# Collisional virial, collision rate and contact value: limits and scaling

## Model and conventions

We take $N$ identical, smooth, classical hard spheres of mass $m$ and diameter $\sigma$ in a three-dimensional periodic box of volume $V$. An event-driven integrator moves them in straight lines between instantaneous elastic collisions. We assume equilibrium at temperature $T$, with time averages equal to ensemble averages, and take $N$ large unless a value is stated.

The number density is $n=N/V$, the packing fraction $\eta=\pi n\sigma^3/6$ and the compressibility factor $Z=PV/Nk_BT$. The contact value $g_c$ is the direction-averaged pair distribution function at $r\to\sigma^+$.

## From impulses to the contact value

The pressure is one third of the trace of the momentum flux, averaged over a long time $t$. With kinetic energy $E_{\mathrm{kin}}$, nearest-image separations $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and forces $\mathbf F_{ij}$ on $i$ from $j$,

$$PV=\frac{2}{3}E_{\mathrm{kin}}+\frac{1}{3t}\int_0^t\sum_{i<j}\mathbf r_{ij}\cdot\mathbf F_{ij}\,dt'.$$

Just before a collision, $b=\mathbf r_{ij}\cdot(\mathbf v_i-\mathbf v_j)$ is negative. Conservation of energy and momentum fixes the impulse along the line of centres as $\Delta\mathbf p_i=-mb\,\mathbf r_{ij}/\sigma^2$. Each collision therefore adds $\mathbf r_{ij}\cdot\Delta\mathbf p_i=m|b|$ to the integral, and $E_{\mathrm{kin}}=\tfrac32Nk_BT$ gives

$$Z=1+\frac{m}{3Nk_BT\,t}\sum_{\text{collisions}}|b|.\tag{1}$$

In equilibrium, velocities are independent of positions. The approach speed $u=-b/\sigma$ of a pair at contact thus has a Gaussian density $\phi(u)$ with zero mean and variance $2k_BT/m$. The collision rate per particle is the inward flux through a sphere of radius $\sigma$:

$$\nu=4\pi\sigma^2ng_c\int_0^\infty u\,\phi\,du=4n\sigma^2g_c\sqrt{\frac{\pi k_BT}{m}}.\tag{2}$$

Collisions sample $u>0$ with the flux weight $u\phi(u)$, so averages over collisions are

$$\langle|b|\rangle=\sigma\frac{\int_0^\infty u^2\phi\,du}{\int_0^\infty u\,\phi\,du}=\sigma\sqrt{\frac{\pi k_BT}{m}},\qquad\langle b^2\rangle=\frac{4\sigma^2k_BT}{m}.$$

Each collision involves two particles, so a run contains on average $M=N\nu t/2$ of them. Replacing the sum in (1) by $M\langle|b|\rangle$ gives

$$Z=1+\frac{\nu\sigma}{6}\sqrt{\frac{\pi m}{k_BT}}=1+\frac{2\pi}{3}n\sigma^3g_c=1+4\eta g_c.\tag{3}$$

## Dimensional analysis

The quantities $m$, $\sigma$ and $k_BT$ fix the units of mass, length and time, the last being $t_0=\sigma\sqrt{m/k_BT}$. Three dimensionless parameters remain: $\eta$, $N$ and $t/t_0$. For a large system and a long run, $Z$, $g_c$ and $\nu t_0$ are functions of $\eta$ alone. At fixed $\eta$,

$$P\propto T\sigma^{-3},\qquad\nu\propto\sigma^{-1}(T/m)^{1/2},$$

with no correction terms and no crossover in $T$, $m$ or $\sigma$.

Define the mean free path as $\ell=\bar v/\nu$, with mean speed $\bar v=\sqrt{8k_BT/\pi m}$. Then (3) gives

$$\nu t_0=\frac{6}{\sqrt\pi}(Z-1),\qquad\frac{\ell}{\sigma}=\frac{\sqrt2}{3(Z-1)}.\tag{4}$$

## Packing fraction

### Dilute limit

To first order in the Mayer expansion, $g_c=1+nv$. Here $v$ is the volume shared by two exclusion spheres of radius $\sigma$ whose centres are $\sigma$ apart:

$$v=2\pi\int_{\sigma/2}^{\sigma}(\sigma^2-x^2)\,dx=\frac{5\pi}{12}\sigma^3.$$

Hence $nv=5\eta/2$, and

$$Z=1+4\eta+10\eta^2+O(\eta^3),\qquad\nu t_0=\frac{24\eta}{\sqrt\pi}\left[1+\frac52\eta+O(\eta^2)\right].$$

### Jamming limit

Assume that the spheres stay near one packing that jams at $\eta_J$, and that its linearised contact constraints confine every sphere. Dilate the packing by a factor $1+\delta=(\eta_J/\eta)^{1/3}$. For a former contact with unit vector $\mathbf e$ and relative displacement $\mathbf w$, non-overlap requires $\mathbf e\cdot\mathbf w\ge-\sigma\delta$, up to terms of order $\sigma\delta^2$.

The allowed region thus scales as $\delta$ in each coordinate, and its volume $Q$ obeys $N^{-1}\ln Q=3\ln\delta+\text{const}+O(\delta)$. With $\epsilon=1-\eta/\eta_J$,

$$Z=-\frac{\eta}{N}\frac{\partial\ln Q}{\partial\eta}=\frac{1+\delta}{\delta}+O(1)=\frac3\epsilon+O(1).$$

By (4), the leading terms are $\nu t_0\simeq18/(\sqrt\pi\,\epsilon)$ and $\ell/\sigma\simeq\sqrt2\,\epsilon/9$. The number of events the integrator must process per unit time diverges as $1/\epsilon$.

### Crossovers

For the fluid at intermediate density we adopt the Carnahan–Starling contact value,

$$g_c=\frac{1-\eta/2}{(1-\eta)^3},\qquad Z=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3}.$$

Its expansion reproduces the dilute coefficient $5/2$. It places three crossovers:

| Condition | Meaning | $\eta$ |
|---|---|---|
| $\ell=\sigma$ | free path equals diameter | 0.0924 |
| $Z=2$ | collisional and kinetic pressures are equal | 0.161 |
| $g_c=2$ | rate is twice its value for $g_c=1$ | 0.239 |

The local density exponent of the rate, at fixed $T$, $m$ and $\sigma$, is

$$s=\frac{\partial\ln\nu}{\partial\ln\eta}=1+\frac{3\eta}{1-\eta}-\frac{\eta}{2-\eta}.$$

At fixed $n$, (2) gives $\nu\propto\sigma^2g_c$ with $\eta\propto\sigma^3$, so $\partial\ln\nu/\partial\ln\sigma=3s-1$.

By (4), the reduced rate $\nu t_0$ is proportional to $Z-1$, so $s$ is the slope of $Z-1$ against $\eta$ on logarithmic axes, whatever the values of $T$, $m$ and $\sigma$. The plot compares the Carnahan–Starling result with the dilute series: its slope is close to 1 at low density and grows steadily through the three marked crossovers. Both truncations fall increasingly below it, and at $\eta$ = 0.239, where $g_c=2$, the first-order term gives only half of the collision rate.

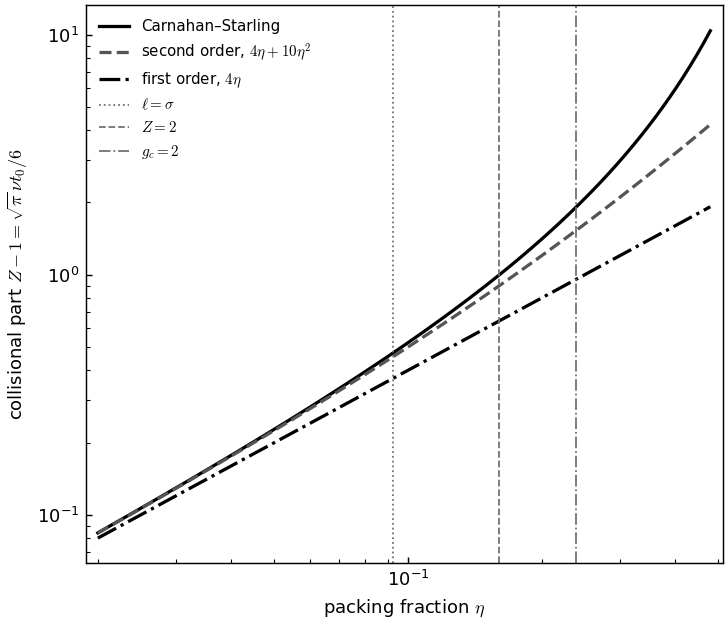

## Temperature at fixed pressure

On an isobar the control parameter is $p=\pi P\sigma^3/6k_BT=\eta Z$. Substituting $n=P/Zk_BT$ in (2) gives

$$\nu=\frac{4\sqrt\pi\,P\sigma^2}{\sqrt{mk_BT}}\,\frac{g_c}{Z},\qquad\frac{g_c}{Z}=\frac{1-1/Z}{4\eta}.$$

- **High temperature, $p\ll1$.** The dilute series gives $\eta=p+O(p^2)$ and $g_c/Z=1-\tfrac32p+O(p^2)$.
- **Low temperature, $p\gg1$.** Under the jamming premises, $\epsilon=3/Z+O(Z^{-2})$ and $1/Z=\eta_J/p+O(p^{-2})$. Hence $g_c/Z=[1+2\eta_J/p+O(p^{-2})]/4\eta_J$.

Both limits have $\nu\propto PT^{-1/2}$, with prefactors in the ratio $4\eta_J:1$. The Carnahan–Starling crossover $Z=2$ lies at $p$ = 0.321.

## Particle number

At fixed energy and zero total momentum there are $f=3(N-1)$ velocity degrees of freedom, and we define $T$ by $E_{\mathrm{kin}}=fk_BT/2$. The velocities are uniformly distributed on a sphere in $f$ dimensions. Therefore $u=x\sqrt{2fk_BT/m}$, where $x$ has a density proportional to $(1-x^2)^{(f-3)/2}$ on $[-1,1]$.

Flux weighting now gives $\langle|b|\rangle=R_f\,\sigma\sqrt{\pi k_BT/m}$, with

$$R_f=\sqrt{\frac2f}\,\frac{\Gamma\big((f+1)/2\big)}{\Gamma(f/2)}=1-\frac{1}{4f}+O(f^{-2})$$

by Stirling's series. The kinetic term of $PV$ is $(N-1)k_BT$, so a rate $\nu$ counted in the finite system converts to pressure through

$$Z=1-\frac1N+\frac{\sqrt\pi}{6}R_f\,\nu t_0.\tag{5}$$

At the small end, $N=2$ gives $R_3=\sqrt{8/3\pi}$ = 0.921. At large $N$, (5) lies below (3), for the same $\nu t_0$, by $[1+(Z-1)/12]/N$ to leading order.

## Run length

To model the sampling error, assume that collisions form a Poisson process with independent values of $|b|$, distributed as at large $N$. The sum in (1) then has mean $M\langle|b|\rangle$ and variance $M\langle b^2\rangle$, so the relative standard error of $Z-1$ is

$$\frac{\Delta Z}{Z-1}=\sqrt{\frac{4}{\pi M}}.\tag{6}$$

Counting collisions and using (3) gives $1/\sqrt M$ in the same model.

For $M\ll1$ the run contains no collision with probability $e^{-M}=1-M+O(M^2)$, and (1) then returns $Z=1$. For $M\gg1$ the estimate concentrates about its mean, with an error falling as $t^{-1/2}$. The crossover $M=1$ lies at $t_1=2/N\nu$.

## Numbers for a model of compressed methane

We represent the process gas methane by hard spheres of mass 16.04 amu with an assumed diameter of 0.38 nm, at $T$ = 300 K and $\eta$ = 0.3. The results belong to this model with the Carnahan–Starling contact value.

| Quantity | Value |
|---|---|
| Number density $n$ | 10.4 nm⁻³ |
| Contact value $g_c$ | 2.48 |
| Compressibility factor $Z$ | 3.97 |
| Pressure $P$ | 172 MPa |
| Reduced pressure $p$ | 1.19 |
| Time unit $t_0$ | 0.964 ps |
| Collision rate $\nu$ | 10.4 ps⁻¹ |
| Mean $\langle\lvert b\rvert\rangle$ | 0.266 nm²/ps |
| Mean free path $\ell$ | 0.0602 nm |

This state lies above all three density crossovers, and collisions carry a fraction 0.748 of the pressure. The dilute series gives $Z$ = 2.20 at first order and 3.10 at second order. The density exponent is $s$ = 2.11, and at fixed $n$ the rate varies locally with the assumed diameter to the power 5.33.

For $N$ = 500, the mean time between events is $t_1$ = 0.383 fs. By (6), a relative error of 0.001 in $Z-1$ takes 1.27 × 10⁶ collisions, or 488 ps. Equation (5) lowers $Z$ by 0.00250 relative to (3). The sampling error (6) equals this shift at $M$ = 1.81 × 10⁶, and in longer runs the finite-size term is the larger of the two.